# Appendix A. Balanced homodyne detection with finite efficiency

## Premises and conventions

A signal beam and a local oscillator share one polarisation, one transverse profile and one carrier frequency, and their bandwidths are small compared with that frequency. They are described by envelope operators $A(t)$ and $B(t)$ with $[A(t),A^\dagger(t')]=[B(t),B^\dagger(t')]=\delta(t-t')$, so that $A^\dagger A$ and $B^\dagger B$ are photon fluxes. The two beams are uncorrelated. Photons are counted in a window $0\le t\le T$ by detectors without dark counts, dead time or electronic noise. The photon numbers of the beams in this window are $N_a=\int_0^T A^\dagger A\,dt$ and $N_b=\int_0^T B^\dagger B\,dt$. The signal has a finite mean $n_a=\langle N_a\rangle$ and a finite variance $\operatorname{Var}N_a$.

For a mode with $[a,a^\dagger]=1$ the quadrature at phase $\theta$ is

$$X_\theta=a e^{-i\theta}+a^\dagger e^{i\theta}=X\cos\theta+P\sin\theta, \tag{1}$$

where $X=a+a^\dagger$, $P=-i(a-a^\dagger)$ and $[X,P]=2i$. The Baker–Campbell–Hausdorff formula gives, for real $k$,

$$e^{ikX_\theta}=e^{-k^2/2}\,\exp(ik e^{i\theta}a^\dagger)\,\exp(ik e^{-i\theta}a). \tag{2}$$

In the vacuum the characteristic function $\langle e^{ikX_\theta}\rangle$ is therefore $e^{-k^2/2}$: every quadrature is Gaussian with mean zero and variance 1. This normalisation defines *vacuum units*. The variance of $X_\theta$ in the incoming signal is written $V_{\rm in}$. A variance $V<1$ is called squeezed by $-10\log_{10}V$ decibels, and a variance $V>1$ antisqueezed by $10\log_{10}V$ decibels.

## Problem 1. The count difference and the mode it selects

A lossless balanced beam splitter produces the output fields $C=(A+B)/\sqrt2$ and $D=(A-B)/\sqrt2$, which fall on two counters of unit efficiency. The oscillator is in a coherent state with $\langle B(t)\rangle=\beta u(t)$, where $\beta=|\beta|e^{i\theta}$ and $\int_0^T|u|^2dt=1$. Separate the difference of the photon numbers $N_1$ and $N_2$ at the two counters into a part proportional to $|\beta|$ and a part independent of it.

**Solution.** In the difference of the output fluxes the terms $A^\dagger A$ and $B^\dagger B$ cancel and the interference terms add:

$$K\equiv N_1-N_2=\int_0^T(C^\dagger C-D^\dagger D)\,dt=\int_0^T(A^\dagger B+B^\dagger A)\,dt.$$

Complete $u_0=u$ to an orthonormal basis $u_j$ on the window, and define $a_j=\int_0^T u_j^*A\,dt$ and $b_j=\int_0^T u_j^*B\,dt$. These are independent boson modes, and $K=\sum_j(a_j^\dagger b_j+b_j^\dagger a_j)$. Write $b_j=\beta\,\delta_{j0}+d_j$. The operators $d_j$ obey the same commutation rules as the $b_j$ and annihilate the state of the oscillator. With $a\equiv a_0$,

$$K=|\beta|X_\theta+R,\qquad R=\sum_j\left(a_j^\dagger d_j+d_j^\dagger a_j\right). \tag{3}$$

The term proportional to $|\beta|$ contains a single signal mode, $a=\int_0^T u^*A\,dt$. The envelope of the oscillator thus defines the mode that is measured, and its phase selects the quadrature. All signal modes orthogonal to $u$ enter through $R$.

## Problem 2. The limit of a strong oscillator

Find the mean and the variance of $K$. Then show that the whole probability distribution of $K/|\beta|$ tends to that of $X_\theta$ as $|\beta|\to\infty$ with the signal state fixed.

**Solution.** Each term of $R$ is linear in $d_j$ or $d_j^\dagger$, and the beams are uncorrelated, so $\langle R\rangle=\langle X_\theta R\rangle=\langle RX_\theta\rangle=0$. Among the products of two oscillator operators in $R^2$, those with a nonzero mean are $\langle d_jd_j^\dagger\rangle=1$. Each multiplies $a_j^\dagger a_j$, so $\langle R^2\rangle=n_a$. Hence

$$\langle K\rangle=|\beta|\langle X_\theta\rangle,\qquad \operatorname{Var}K=|\beta|^2V_{\rm in}+n_a. \tag{4}$$

The variance of $K/|\beta|$ exceeds $V_{\rm in}$ by $n_a/|\beta|^2$. A small relative error therefore requires $|\beta|^2\gg n_a/V_{\rm in}$, which for a squeezed quadrature is a stronger condition than $|\beta|^2\gg n_a$.

For the distribution put $Q=K/|\beta|$, so that $Q-X_\theta=R/|\beta|$. Differentiating $e^{i(k-k')Q}e^{ik'X_\theta}$ with respect to $k'$ and integrating from 0 to $k$ gives

$$e^{ikQ}-e^{ikX_\theta}=\frac{i}{|\beta|}\int_0^k e^{i(k-k')Q}\,R\,e^{ik'X_\theta}\,dk'.$$

Apply this to the state vector of the two beams, purified by an auxiliary system if the signal is mixed. The factor $e^{ik'X_\theta}$ displaces $a$ by $ik'e^{i\theta}$ and leaves the oscillator unchanged. By the triangle inequality, the square root of the mean photon number of the displaced signal is at most $\sqrt{n_a}+|k'|$. According to the calculation of $\langle R^2\rangle$ above, this square root is the norm of the vector obtained by applying $R$. The remaining factor is unitary, and integration over $k'$ yields

$$\left|\langle e^{ikQ}\rangle-\langle e^{ikX_\theta}\rangle\right|\le\frac{|k|}{|\beta|}\left(\sqrt{n_a}+\frac{|k|}{2}\right). \tag{5}$$

The characteristic functions converge at every $k$. By Lévy's continuity theorem, the distribution of $K/|\beta|$, which lives on a lattice of spacing $1/|\beta|$, converges weakly to the distribution of $X_\theta$.

## Problem 3. Cancellation of oscillator noise

Let the oscillator be a statistical mixture of coherent states in the mode $u$. Its modulus $|\beta|$ and phase $\theta$ are constant within a window and vary independently of each other from one window to the next. Its mean photon number is $n_b$ and its Fano factor is $F=\operatorname{Var}N_b/n_b$. Let the beam splitter have an imbalance $\epsilon$, with $|\epsilon|<1$:

$$\begin{pmatrix}C\\D\end{pmatrix}=U\begin{pmatrix}A\\B\end{pmatrix},\qquad U=\frac{1}{\sqrt2}\begin{pmatrix}\sqrt{1-\epsilon}&\sqrt{1+\epsilon}\\ \sqrt{1+\epsilon}&-\sqrt{1-\epsilon}\end{pmatrix}.$$

Find the variance of $N_1-N_2$ for a signal whose state is invariant under $A\to-A$.

**Solution.** Multiplying out the output fluxes, with $K$ still denoting $\int_0^T(A^\dagger B+B^\dagger A)\,dt$, gives

$$N_1-N_2=\epsilon\,(N_b-N_a)+\sqrt{1-\epsilon^2}\,K. \tag{6}$$

The operator $K$ is odd in the signal field, whereas $N_a$ and $N_b$ are even. The symmetry of the signal therefore makes $\langle K\rangle$ vanish, together with the covariances of $K$ with $N_a$ and $N_b$. The two photon numbers are independent, so their variances add. Averaging (4) over the mixture gives $\langle K^2\rangle=n_b\overline V_{\rm in}+n_a$, where the bar denotes the average over $\theta$. Altogether,

$$\operatorname{Var}(N_1-N_2)=(1-\epsilon^2)\left(n_b\overline V_{\rm in}+n_a\right)+\epsilon^2\left(Fn_b+\operatorname{Var}N_a\right). \tag{7}$$

The photon number of each coherent component is Poissonian, so $F=1+\operatorname{Var}(|\beta|^2)/n_b$. This factor contains both the shot noise and the excess intensity noise of the oscillator, and it enters (7) multiplied by $\epsilon^2$. At balance both drop out. Of the two remaining terms, $n_b\overline V_{\rm in}$ is the quadrature noise of the signal, amplified by the oscillator; for a vacuum signal it equals $n_b$.

Phase fluctuations survive at balance, through $\overline V_{\rm in}$. If the symmetry premise is dropped and the signal has a nonzero mean, amplitude fluctuations survive as well: at $\epsilon=0$ and fixed $\theta$, the law of total variance applied to (4) adds the term $\langle X_\theta\rangle^2\operatorname{Var}|\beta|$.

## Problem 4. Detectors of finite efficiency

Each detector now registers each incident photon independently with probability $\eta$, where $0<\eta\le1$ is the same for both. Call the difference of the registered counts $M$. Find its limiting distribution and its variance for a coherent oscillator and a balanced beam splitter. Then generalise (7).

**Solution.** A beam splitter of transmissivity $\eta$, with vacuum at its second port, replaces the creation operator of an incident mode by $\sqrt\eta$ times that of the transmitted mode plus $\sqrt{1-\eta}$ times that of the reflected mode. By the binomial theorem it transmits $m$ of $n$ photons with probability $\binom nm\eta^m(1-\eta)^{n-m}$. This is the stated counting law. The two detectors are therefore equivalent to counters of unit efficiency for the fields

$$C'=\sqrt\eta\,C+\sqrt{1-\eta}\,E_1,\qquad D'=\sqrt\eta\,D+\sqrt{1-\eta}\,E_2,$$

where $E_1$ and $E_2$ are independent vacuum fields.

Define $(E_A,E_B)^{\mathsf T}=U(E_1,E_2)^{\mathsf T}$. Since $U$ is orthogonal, these are again independent vacuum fields. Since also $U^2=1$, we have $(C',D')^{\mathsf T}=U(A',B')^{\mathsf T}$ with

$$A'=\sqrt\eta\,A+\sqrt{1-\eta}\,E_A,\qquad B'=\sqrt\eta\,B+\sqrt{1-\eta}\,E_B. \tag{8}$$

Equal losses behind the beam splitter have thus become equal losses in front of it. The joint state is an eigenstate of $B'(t)$ with eigenvalue $\sqrt\eta\,\beta u(t)$. The field $B'$ is therefore in a pure coherent state and is uncorrelated with $A'$. Problems 1 and 2 apply to the primed fields, with $\beta$ replaced by $\sqrt\eta\,\beta$ and $n_a$ by $\eta n_a$.

Normalise the count difference to the square root of the mean number of registered oscillator photons, so that a vacuum signal gives unit variance. As $|\beta|\to\infty$, in distribution,

$$Y\equiv\frac{M}{\sqrt\eta\,|\beta|}\;\longrightarrow\;\sqrt\eta\,X_\theta+\sqrt{1-\eta}\,X_{\rm v}, \tag{9}$$

where $X_{\rm v}$ is the quadrature of $E_A$ in the mode $u$, a Gaussian variable of unit variance independent of the signal. Equation (4) gives the variance at any oscillator strength:

$$\operatorname{Var}Y=V+\frac{n_a}{|\beta|^2},\qquad \boxed{V=\eta V_{\rm in}+1-\eta}. \tag{10}$$

Because $V_{\rm in}$ is positive, $V$ exceeds $1-\eta$. The detected squeezing is therefore less than $-10\log_{10}(1-\eta)$ decibels, whatever the signal state.

The step (8) holds for any $\epsilon$ and for each coherent component of a noisy oscillator. Under binomial counting, a photon number $N$ becomes one of mean $\eta\langle N\rangle$ and variance $\eta^2\operatorname{Var}N+\eta(1-\eta)\langle N\rangle$. In particular, $F$ becomes $1+\eta(F-1)$. With $Y=M/\sqrt{\eta n_b}$ and $\overline V=\eta\overline V_{\rm in}+1-\eta$, equation (7) turns into

$$\operatorname{Var}Y=(1-\epsilon^2)\left(\overline V+\frac{n_a}{n_b}\right)+\epsilon^2\left[1+\eta(F-1)+\frac{\eta\operatorname{Var}N_a+(1-\eta)n_a}{n_b}\right]. \tag{11}$$

## Problem 5. Propagation loss and mode mismatch

The source emits into a single mode $w(t)$, normalised on the window, and all other signal modes are in the vacuum. The beam passes an attenuator of transmissivity $\eta_{\rm p}$ that admits vacuum, and it is measured with detectors of efficiency $\eta_{\rm d}$. Show that in the strong-oscillator limit one efficiency describes the whole arrangement.

**Solution.** Let $\mu=\int_0^T u^*w\,dt$ be the overlap of the two envelopes. Splitting $u$ into its components along $w$ and orthogonal to $w$ gives $a=\mu a_w+\sqrt{1-|\mu|^2}\,a_\perp$, with $a_\perp$ in the vacuum. The mismatch thus has the form of a loss with transmissivity $|\mu|^2$, and the phase of $\mu$ shifts the measured quadrature to $\theta-\arg\mu$.

Two successive losses $\eta_1$ and $\eta_2$ multiply the signal quadrature by $\sqrt{\eta_1\eta_2}$. They add independent Gaussian noise of total variance $\eta_2(1-\eta_1)+1-\eta_2=1-\eta_1\eta_2$, and so they act as one loss with transmissivity $\eta_1\eta_2$. The limit in (9) and the formula for $V$ therefore hold for $Y=M/(\sqrt{\eta_{\rm d}}\,|\beta|)$, with $X_\theta$ referring to the source mode at the shifted phase and with

$$\eta=\eta_{\rm p}\,|\mu|^2\,\eta_{\rm d}. \tag{12}$$

## Problem 6. The distribution that is sampled

For $s\le0$ define the $s$-ordered distribution of the signal mode by

$$W_s(x,p)=\iint\frac{dk\,dl}{4\pi^2}\,e^{-i(kx+lp)}\left\langle e^{i(kX+lP)}\right\rangle e^{s(k^2+l^2)/2}. \tag{13}$$

In this convention $s=0$ gives the Wigner function and $s=-1$ the Husimi function, both normalised with respect to $dx\,dp$. Show that a homodyne detector of efficiency $\eta$ with a strong oscillator samples a marginal of $W_s$, and find $s$. Check the result on a one-photon state.

**Solution.** Let $w_s(z,\theta)$ be the marginal obtained by integrating $W_s$ along the line $x\cos\theta+p\sin\theta=z$. Its Fourier transform in $z$ is the two-dimensional transform of $W_s$ on the ray $(k,l)=\kappa(\cos\theta,\sin\theta)$. By (1) and (13),

$$\int w_s(z,\theta)\,e^{i\kappa z}\,dz=\left\langle e^{i\kappa X_\theta}\right\rangle e^{s\kappa^2/2}. \tag{14}$$

The signal appears in (9) with the factor $\sqrt\eta$, so the variable to compare with (14) is the rescaled outcome

$$Z=\frac{Y}{\sqrt\eta}\;\longrightarrow\;X_\theta+\sqrt{\frac{1-\eta}{\eta}}\,X_{\rm v}.$$

The two terms are independent. The characteristic function of their sum is the product $\langle e^{i\kappa X_\theta}\rangle\exp[-(1-\eta)\kappa^2/2\eta]$, which has the form (14). Thus $Z$ has the density $w_s(z,\theta)$, and the density of $Y$ is

$$\boxed{p_Y(y,\theta)=\frac{1}{\sqrt\eta}\,w_s\!\left(\frac{y}{\sqrt\eta},\theta\right),\qquad s=-\frac{1-\eta}{\eta}}. \tag{15}$$

For $\eta<1$ the density of $Z$ is that of $X_\theta$ convolved with a Gaussian of variance $-s$. Its variance is $V_{\rm in}-s=V/\eta$, in agreement with (10). Unit efficiency gives the marginals of the Wigner function, and $\eta=1/2$ gives those of the Husimi function.

For one photon, (2) gives $\langle e^{i\kappa X_\theta}\rangle=(1-\kappa^2)e^{-\kappa^2/2}$, whose Fourier transform is the density $x^2e^{-x^2/2}/\sqrt{2\pi}$. With $1-s=1/\eta$, the integral (13) equals $1+\partial_x^2+\partial_p^2$ acting on a normalised Gaussian of variance $1/\eta$ in each direction:

$$W_s(x,p)=\frac{\eta}{2\pi}\left[1-2\eta+\eta^2(x^2+p^2)\right]e^{-\eta(x^2+p^2)/2}.$$

Integrating over $p$ and rescaling as in (15) gives

$$p_Y(y)=\left(1-\eta+\eta y^2\right)\frac{e^{-y^2/2}}{\sqrt{2\pi}}.$$

This is the vacuum density with weight $1-\eta$ plus the one-photon density with weight $\eta$, as the binomial law of Problem 4 requires. The distribution $W_s$ is negative at the origin when $\eta>1/2$.

## Problem 7. Squeezed vacuum

Let the signal be $S|0\rangle$ in the mode $u$, with $S=\exp[r(a^2-a^{\dagger2})/2]$ and $r>0$, and let all other modes be empty. Find the detected variance as a function of $\theta$ in the strong-oscillator limit, and recover $r$ and $\eta$ from its extremes. Then let $\theta$ fluctuate about zero with a Gaussian distribution of standard deviation $\sigma>0$.

**Solution.** The operator $a(r)=S^\dagger aS$ obeys $da(r)/dr=-a^\dagger(r)$, so $a(r)=a\cosh r-a^\dagger\sinh r$. Hence $X$ is multiplied by $e^{-r}$ and $P$ by $e^{r}$, and every quadrature remains Gaussian with mean zero. Furthermore, $S^\dagger N_aS|0\rangle=\sinh^2r\,|0\rangle-\sqrt2\sinh r\cosh r\,|2\rangle$, which gives

$$n_a=\sinh^2r,\qquad \operatorname{Var}N_a=2n_a(n_a+1).$$

The state contains even photon numbers alone and so has the symmetry assumed in Problem 3. From (10),

$$V(\theta)=V_-\cos^2\theta+V_+\sin^2\theta,\qquad V_\mp=1-\eta+\eta e^{\mp2r}. \tag{16}$$

The distribution $W_s$ is a Gaussian with variances $e^{\mp2r}-s=V_\mp/\eta$ along $x$ and $p$. The product of the extreme variances is

$$V_-V_+=1+4\eta(1-\eta)\sinh^2r,$$

which exceeds the minimum-uncertainty value 1 whenever $0<\eta<1$. Since $V_+-1=\eta(e^{2r}-1)$ and $1-V_-=\eta(1-e^{-2r})$, the two extremes determine both parameters:

$$e^{2r}=\frac{V_+-1}{1-V_-},\qquad \eta=\frac{(V_+-1)(1-V_-)}{V_++V_--2}. \tag{17}$$

For a Gaussian phase the mean of $\cos2\theta$ is $e^{-2\sigma^2}$. The mean of $\sin^2\theta$ is then $q=(1-e^{-2\sigma^2})/2$, and

$$\overline V=V_-+q\,(V_+-V_-)=1-\eta+\eta\left[(1-q)e^{-2r}+qe^{2r}\right]. \tag{18}$$

The two terms in the bracket have a product independent of $r$, so their sum is least when they are equal. This happens at $e^{4r}=(1-q)/q$, where

$$\overline V_{\min}=1-\eta+\eta\sqrt{1-e^{-4\sigma^2}}. \tag{19}$$

## Problem 8. Squeezing of 15 dB with 2.5 percent loss

A parametric source of periodically poled potassium titanyl phosphate (PPKTP) emits squeezed vacuum at 1064 nm. Model its output as the pure single-mode state of Problem 7; no property of the crystal enters, and the results are those of this model. The total loss is $1-\eta=$ 2.5 percent, the oscillator is strong and the phase is fixed. Treat two cases: in case I the source is squeezed by 15 dB before the loss, and in case II the detector records 15 dB.

**Solution.** The efficiency is $\eta=$ 0.975, and by (15) the rescaled outcomes sample the marginals of $W_s$ with $s=$ −0.0256. The stated squeezing corresponds to a variance of 0.0316. In case I this number is $e^{-2r}$, and (16) gives $V_\mp$. In case II it is $V_-$, and solving (16) for the source gives $e^{-2r}=(V_--1+\eta)/\eta$.

| Quantity | Case I | Case II |
|---|---|---|
| Source variance $e^{-2r}$ | 0.0316 | 0.00679 |
| Source squeezing (dB) | 15.0 | 21.7 |
| Squeeze parameter $r$ | 1.73 | 2.50 |
| Mean photon number $n_a$ | 7.41 | 36.3 |
| Detected variance $V_-$ | 0.0558 | 0.0316 |
| Detected squeezing (dB) | 12.5 | 15.0 |
| Detected variance $V_+$ | 30.9 | 144 |
| Detected antisqueezing (dB) | 14.9 | 21.6 |
| Product $V_-V_+$ | 1.72 | 4.54 |
| Variance of $W_s$ along $x$ | 0.0573 | 0.0324 |
| Share of $1-\eta$ in $V_-$ (percent) | 45 | 79 |

In case I the loss removes 2.47 dB of squeezing and 0.11 dB of antisqueezing. The same vacuum term $1-\eta$ is added to both attenuated variances, and it weighs more heavily on the smaller one.

At this loss no source can give more than 16.0 dB of detected squeezing. Conversely, recording 15 dB requires a loss below 3.16 percent. Case II lies 1.0 dB below the bound, and more than half of its detected variance is vacuum noise admitted by the loss. The inferred source variance is then a difference of comparable numbers. An assumed uncertainty of ±0.2 percentage points in the loss moves the inferred source squeezing between 20.5 and 23.2 dB.

## Problem 9. The same signal with a finite, noisy oscillator

Keep the two source states of Problem 8 and place the whole loss at the detectors. Assume a model oscillator of power $P_b=$ 10 mW at $\lambda=$ 1064 nm, a window $T=$ 100 ns, a Fano factor $F=$ 100, an imbalance $\epsilon=$ 0.002 and a phase jitter $\sigma=$ 0.002 rad. Find the variance recorded at the squeezed quadrature.

**Solution.** The oscillator supplies $n_b=P_bT\lambda/hc=$ 5.36 × 10⁹ photons per window. Equations (11) and (18) can be written as

$$\operatorname{Var}Y=V_-+\Delta_{\rm fin}+\Delta_{\rm ph}+\Delta_{\rm imb}.$$

Here $\Delta_{\rm fin}=n_a/n_b$ comes from the finite strength of the oscillator, and $\Delta_{\rm ph}=q(V_+-V_-)$ comes from the jitter. The imbalance term $\Delta_{\rm imb}$ is $\epsilon^2$ times the difference between the square bracket of (11) and $\overline V+n_a/n_b$.

| Quantity | Case I | Case II |
|---|---|---|
| $V_-$ | 0.0558 | 0.0316 |
| $\Delta_{\rm fin}$ | 1.4 × 10⁻⁹ | 6.8 × 10⁻⁹ |
| $\Delta_{\rm ph}$ | 1.2 × 10⁻⁴ | 5.7 × 10⁻⁴ |
| $\Delta_{\rm imb}$ | 3.9 × 10⁻⁴ | 3.9 × 10⁻⁴ |
| $\operatorname{Var}Y$ | 0.0563 | 0.0326 |
| Recorded squeezing (dB) | 12.49 | 14.87 |

The finite strength of the oscillator gives the smallest of the three corrections in both cases. The imbalance gives the largest in case I. The jitter gives the largest in case II, whose antisqueezed variance is greater. In each case the three corrections together are less than a tenth of the loss term $1-\eta$.

The effect of the subtraction can be read off with the signal blocked. One detector behind a balanced splitter registers each oscillator photon with probability $\eta/2$, so its count variance exceeds its shot noise by the relative amount $\eta(F-1)/2=$ 48.3. For the count difference, (11) gives a relative excess of $\epsilon^2\eta(F-1)=$ 3.9 × 10⁻⁴.

For a balanced splitter and a strong oscillator, (19) shows that the assumed jitter lowers the greatest detectable squeezing from 16.0 dB to 15.4 dB, reached with a source squeezed by 27.0 dB. With all the assumed imperfections included, the model source squeezed by 15 dB is recorded at 12.5 dB, and the source squeezed by 21.7 dB is recorded at 14.9 dB.

The source squeezing is varied in the figure, which shows the detected squeezing at a fixed loss of 2.5 percent for a balanced splitter and a strong oscillator; the two points mark cases I and II with all the assumed imperfections. At fixed phase the detected squeezing saturates at the bound of 16.0 dB set by the loss. With a jitter $\sigma=$ 0.002 rad it peaks at 15.4 dB and falls for sources squeezed by more than 27.0 dB, where the admixed antisqueezed quadrature outweighs the further gain in squeezing.

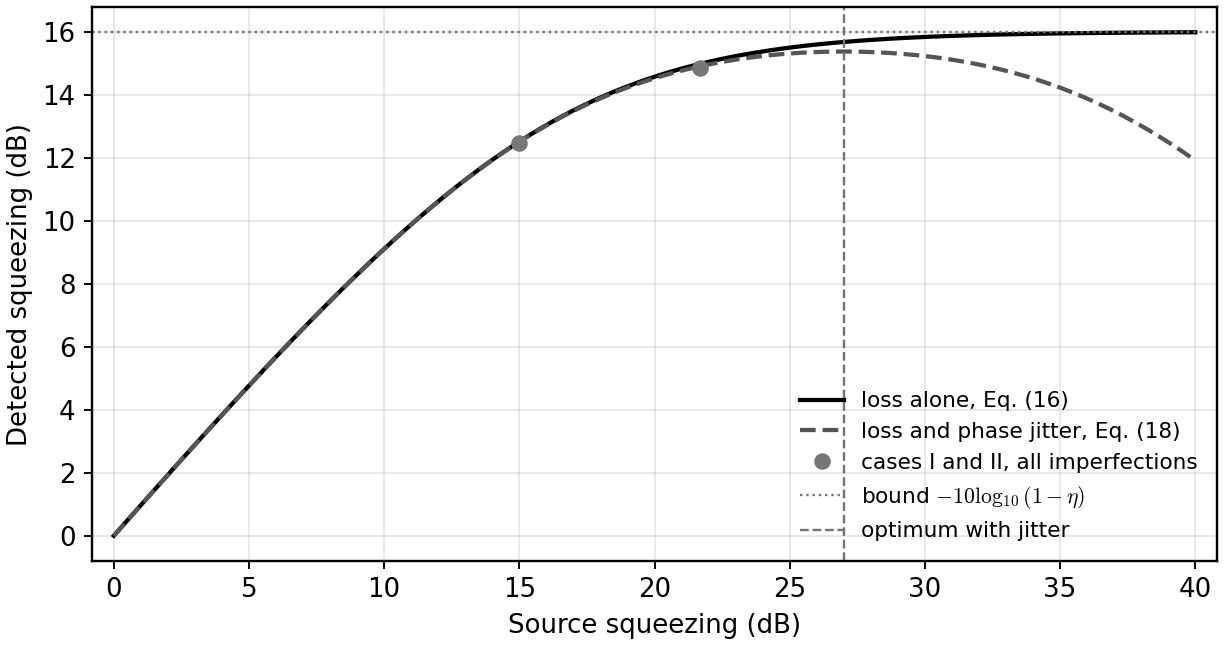

